Disordered local moments and the mean-field Curie temperature

Consider a crystal with N equivalent magnetic sites, each carrying a moment of fixed length whose direction is a unit vector e_i. In the disordered local moment (DLM) state the directions are independent of each other and uniformly distributed over the sphere. In the ferromagnetic (FM) state they are all parallel. Two results are derived below.

(a) Without spin-orbit coupling, the coherent potential approximation (CPA) gives the DLM state the same effective medium as a random alloy of equal shares of "up" and "down" atoms. This medium does not depend on spin.

(b) If the energy of the moments has the classical Heisenberg form, the mean-field Curie temperature follows from two total energies, taken per magnetic atom:

k_B T_C = (2/3)(E_DLM − E_FM).

1. Premises for the electrons

The language is that of the half-Heusler compound NiMnSb. In the model used here the Mn atoms are the magnetic sites, and the potentials of Ni and Sb do not depend on spin. The orbitals are orthonormal, with a finite number on each atom. There is no spin-orbit coupling, so hopping does not depend on spin either.

On a Mn site with moment direction e, the potential is a matrix in orbital and spin space:

v(e) = A ⊗ 1 + B ⊗ (e·σ).

Here σ is the vector of Pauli matrices, and A and B are Hermitian matrices in orbital space. For e along z this is diagonal in spin, with entries

v↑ = A + B and v↓ = A − B.

The labels ↑ and ↓ refer to electron spin along z. In this sign convention, a negative B lowers the level of electrons with spin along e.

2. The CPA condition

The CPA replaces the random potential on every Mn site by one energy-dependent matrix Σ(E), the same on all Mn sites. Let G be the Green function of this medium and g its block on one Mn site.

Now put the true potential v(e) back on that one site. The perturbation is w = v(e) − Σ, and repeated scattering from it sums to

t(e) = w + w g w + w g w g w + … = (1 − w g)⁻¹ w.

The Green function with the site in place is G + G t(e) G. The CPA demands that its average over the possible states of the site equals G, which means

⟨t(e)⟩ = 0.   (1)

3. Averaging over directions

Try a medium that does not depend on spin: Σ = S ⊗ 1. Everything else in the medium is independent of spin as well, so g = γ ⊗ 1, where γ is a matrix in orbital space.

Let U be the spin rotation that takes z into e, so that U σ_z U† = e·σ. Then v(e) = U v(z) U†. Because Σ and g commute with U, the rotation can be pulled through every factor of the scattering series:

t(e) = U t(z) U†.

This step uses the absence of spin-orbit coupling. The matrix t(z) is diagonal in spin, with entries

t↑ = [1 − (v↑ − S)γ]⁻¹ (v↑ − S),
t↓ = [1 − (v↓ − S)γ]⁻¹ (v↓ − S).

Any such diagonal matrix is a sum of a part proportional to 1 and a part proportional to σ_z. Rotating it gives

t(e) = ½(t↑ + t↓) ⊗ 1 + ½(t↑ − t↓) ⊗ (e·σ).   (2)

For a uniform distribution over the sphere ⟨e⟩ = 0, so the second term averages to zero. Condition (1) becomes

½(t↑ + t↓) = 0.   (3)

This is one equation in orbital space for the one unknown S. The spin-independent trial form is therefore consistent.

4. The up-down alloy gives the same equation

Now let each Mn site point along +z or −z with probability ½. An electron with spin ↑ meets v↑ on a +z site and v↓ on a −z site. Its CPA condition is ½t↑ + ½t↓ = 0. For an electron with spin ↓ the two potentials change places, and the average is the same. Both spin channels thus obey (3).

It remains to show that both problems select the same solution. Written out, (1) reads

Σ = ⟨v⟩ + ⟨w g w⟩ + ⟨w g w g w⟩ + …

At large |E| the block g begins with 1/E. At each order in 1/E, the right-hand side therefore contains Σ from lower orders alone. The expansion is fixed step by step, starting from ⟨v⟩ = A ⊗ 1 in both problems. The physical solution is the one continued from large |E| in the upper half-plane. Since the spin-independent form satisfies the condition at every order, it is this solution in both cases. That proves result (a).

5. One orbital per site

With one orbital, A, B, S and γ are numbers, and (3) can be solved for S. Putting the two fractions over a common denominator leaves the numerator

γ[B² − (S − A)²] − (S − A) = 0.   (4)

The root that tends to A as γ → 0 is

S = A + [√(1 + 4B²γ²) − 1] / (2γ).

Two consequences follow for B ≠ 0.

- The medium differs from the averaged potential A whenever γ ≠ 0. The exchange splitting has disappeared from the average but still acts through scattering.

- Solving (4) for γ gives γ = (S − A)/[B² − (S − A)²]. A real S would make γ real. Where the medium has a finite density of states on the Mn site, γ has an imaginary part. S must then be complex, and electrons in the medium are damped.

The DLM state is thus different from a non-magnetic crystal, in which B = 0 and S = A.

6. Densities and total energy

The Green function on a Mn site with direction e is

G(e) = g + g t(e) g = (g⁻¹ − v(e) + Σ)⁻¹ = U G(z) U†.

Its trace does not depend on e. Each Mn site therefore has the same density of states and the same charge density for every direction. The magnetisation on the site is parallel to e and has the same length for every direction.

The up-down alloy has the same medium, so its +z site has the Green function G(z). Its −z site has the two spin entries exchanged. Charge density, magnetisation length and density of states agree with those of the DLM state, and so does the Fermi level at a given number of electrons. On Ni and Sb the medium has equal spin densities in both problems.

Suppose the energy functional uses the averaged density of states, the charge densities, and the length of the magnetisation on each site. Then the two calculations give the same total energy, and E_DLM can be obtained from a collinear alloy calculation.

The equality proved here belongs to the single-site condition (1). The full average over configurations also contains terms in which an electron alternates between two sites i and j. Let θ be the angle between e_i and e_j. The product (e_i·σ)(e_j·σ) is a spin rotation with eigenvalues exp(±iθ), so

tr[(e_i·σ)(e_j·σ)(e_i·σ)(e_j·σ)] = 2 cos 2θ.

In the up-down alloy θ is 0 or π, and the trace is 2. For independent directions on the sphere ⟨cos²θ⟩ = 1/3, and the average trace is −2/3. These terms distinguish the two ensembles, whereas (1) does not contain them.

7. Mapping on the Heisenberg model

The second part rests on three further premises.

- The moments are rigid, and their energy is

  E({e}) = N E₀ − Σ_{i≠j} J_ij e_i·e_j,   (5)

  with the same E₀ and J_ij in the FM and DLM states. The sum runs over ordered pairs, so each pair is counted twice. The lengths of the moments are contained in J_ij.

- The CPA energy E_DLM is taken as the average of (5) over independent directions.

- The sum J₀ = Σ_j J_ij, which is the same for every site i, is positive and is the largest eigenvalue of the matrix J_ij.

In the FM state e_i·e_j = 1 for every pair, so the energy per magnetic atom is

E_FM = E₀ − J₀.

In the DLM state ⟨e_i·e_j⟩ = ⟨e_i⟩·⟨e_j⟩ = 0 for i ≠ j, so

E_DLM = E₀.

The difference is

E_DLM − E_FM = J₀.   (6)

The up-down alloy also has ⟨e_i·e_j⟩ = 0 for different sites, so within (5) it has the same energy as the DLM state.

8. Mean-field free energy

Mean-field theory approximates the thermal distribution by a product of independent distributions, one for each site. By the Gibbs–Bogoliubov inequality, the free energy of any such product is an upper bound to the true free energy. The best product is the one with the lowest bound.

For a given average direction m_i = ⟨e_i⟩, the distribution with the largest entropy is proportional to exp(x_i·e_i), where x_i is a vector parallel to m_i. Write x for its length and u for the cosine of the angle between e_i and x_i. For a uniform distribution over the sphere, u is uniform between −1 and 1. The normalisation integral is

½ ∫ exp(xu) du = sinh x / x.

The average of u is the logarithmic derivative of this integral, the Langevin function

L(x) = coth x − 1/x.

The entropy per site, measured from that of the uniform distribution, is

s(x) = −k_B [x L(x) − ln(sinh x / x)].

Apart from the constant N E₀, the free energy of the product is therefore

F = −Σ_{i≠j} J_ij m_i·m_j − T Σ_i s(x_i).

Since J₀ is the largest eigenvalue of J_ij, the double sum of J_ij m_i·m_j is at most J₀ Σ_i |m_i|². Hence F ≥ Σ_i f(x_i), with

f(x) = −J₀ L(x)² + k_B T [x L(x) − ln(sinh x / x)].   (7)

Equality holds when all m_i are the same vector. The lowest F is thus reached by a uniform magnetisation, and it is enough to minimise f for x ≥ 0.

9. The Curie temperature

The derivative of the square bracket in (7) is L + xL′ − L = xL′. Therefore

f′(x) = x L′(x) [k_B T − 2J₀ L(x)/x].   (8)

The factor L′(x) is the variance of u, which is positive. The sign of f′ is thus set by the bracket in (8). Setting the bracket to zero gives the self-consistency condition

m = L(x), x = 2J₀ m / (k_B T).   (9)

To see when it has a solution with x > 0, use the partial-fraction series of coth x:

L(x)/x = Σ_{n≥1} 2/(x² + n²π²).

Every term falls as x grows. At x → 0 the sum is (2/π²) Σ 1/n² = 1/3, and at large x it tends to zero. Two cases follow.

- For k_B T ≥ 2J₀/3 the bracket in (8) is positive for all x > 0. The minimum of f is at x = 0, and the magnetisation vanishes.

- For k_B T < 2J₀/3 the bracket is negative at small x, crosses zero once, and is positive beyond. The minimum lies at this crossing, with m > 0. As the temperature rises towards the limit, the crossing moves continuously to x = 0.

The Curie temperature is therefore given by k_B T_C = 2J₀/3. With (6),

k_B T_C = (2/3)(E_DLM − E_FM),   (10)

which is result (b).

The definition of J_ij does not affect (10). If the Heisenberg sum carries a prefactor ½, each coupling is twice as large for the same energy. Then the energy difference is J₀/2 and k_B T_C is J₀/3, and their ratio is still 2/3.

10. Illustration: a model of NiMnSb

Take a cell of four formula units of NiMnSb, with twelve atoms in all. Each formula unit contributes one magnetic atom, Mn, so the cell holds four. Let the DLM state lie above the FM state by an assumed 0.4 eV per cell. This energy is a model parameter, so the results below belong to the model.

Step 1. Divide by the number of magnetic atoms:

J₀ = E_DLM − E_FM = 100 meV per Mn atom.

Step 2. Apply (10):

T_C = 2J₀/(3k_B) = 774 K.

Dividing the cell energy by all twelve atoms would give 258 K, which is too low by a factor of 3. The energy difference in (10) counts magnetic atoms.

Step 3. Find the magnetisation at 300 K, which lies below this T_C. Condition (9) becomes

L(x)/x = k_B T/(2J₀) = 0.129.

Its solution is x = 6.56, which gives m = L(x) = 0.847. In this model the average Mn moment at 300 K is thus 84.7 percent of its fully aligned value.

Step 3 solves condition (9) at a single temperature; the curve shows the solution m against T/T_C for temperatures up to T_C, a scale on which J₀ drops out. The point marks the model at 300 K with J₀ = 100 meV. The magnetisation falls slowly at first, then ever more steeply, and reaches zero continuously at T_C.

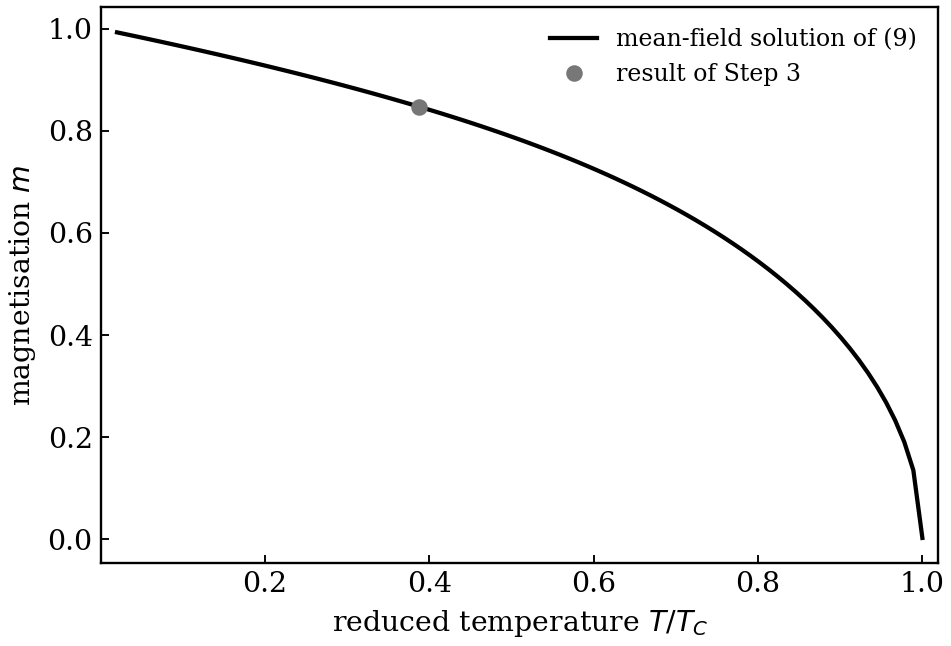

